# Choosing a formula for the hydrogen exchange current

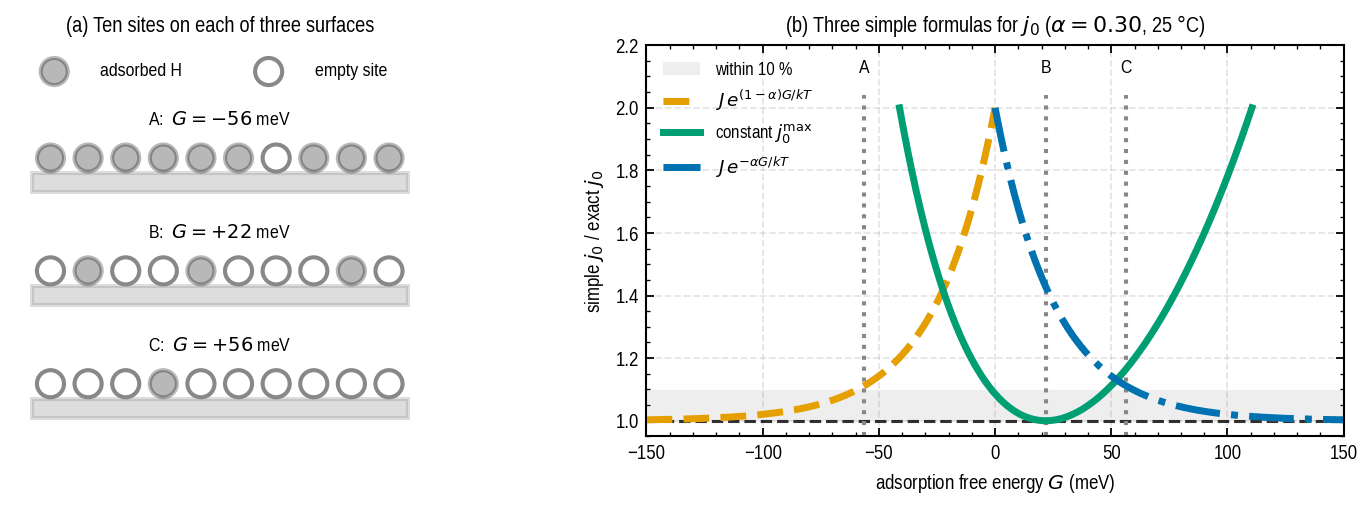

**The need.** A series of cathode coatings has hydrogen adsorption free energies $G$ from +5 to +40 meV. For each one you want the exchange current $j_0$ of the step $\mathrm{H^+ + e^- + {*} \rightleftharpoons H^*}$ at 25 °C, where * is an empty site. One formula must serve the whole series, without calculating coverages, and may be at most 10 % off the full model.

The full model is $j_0 = J e^{-\alpha G/kT}(1-\theta)$. Here $\theta$ is the filled fraction of sites, $J$ is a prefactor shared by all the coatings, $\alpha = 0.30$ is the slope of the adsorption barrier against $G$, and $kT = 25.7$ meV. Adsorbed atoms do not interact.

**Test the candidates.** In panel (b), mark off +5 to +40 meV and look for a curve that stays in the grey band all the way.

- The orange curve ends at $G = 0$, before the series begins.
- The blue curve treats every site as empty. Follow it down past line B: it is still above the band at +40 meV.
- The green curve stays inside. It stands for a single number, $j_0^{\max} = \alpha^{\alpha}(1-\alpha)^{1-\alpha}J = 0.543\,J$.

**Why a constant works.** Weaker binding raises the barrier but also frees sites. The two effects cancel exactly when $\theta = \alpha$; count the filled circles on surface B. Across the series the coverage falls from about 45 % to 17 %, yet $j_0$ hardly moves.

**Choice and margin.** Use $j_0 = 0.543\,J$. The green curve leaves the band at about −2 and +48 meV, so the series has some 7 meV to spare at the lower end and 8 meV at the upper. An uncertainty of ±5 meV in $G$ is therefore acceptable.

**If the series is extended.** For weaker binding, the blue formula takes over, and panel (a) gives its error. Leaving out the factor $1-\theta$ makes the result too large by the fraction $\theta/(1-\theta)$, the ratio of filled to empty sites. Surface C has one filled site for nine empty ones, an error of 11 %, which is why blue is still just above the band at line C. The limit is one filled per ten empty:

$$G = kT\ln 10 \approx 59\ \text{meV}.$$

Above this, use blue. Below −59 meV, use orange, with filled and empty sites exchanging roles. In the two gaps, −59 to −2 meV and +48 to +59 meV, keep the full model.

The 10 % measures only the cost of simplifying the model. If a real coating's barrier lies 0.05 eV off the shared line, its $j_0$ changes by a factor of about 7, and the full model would miss that too.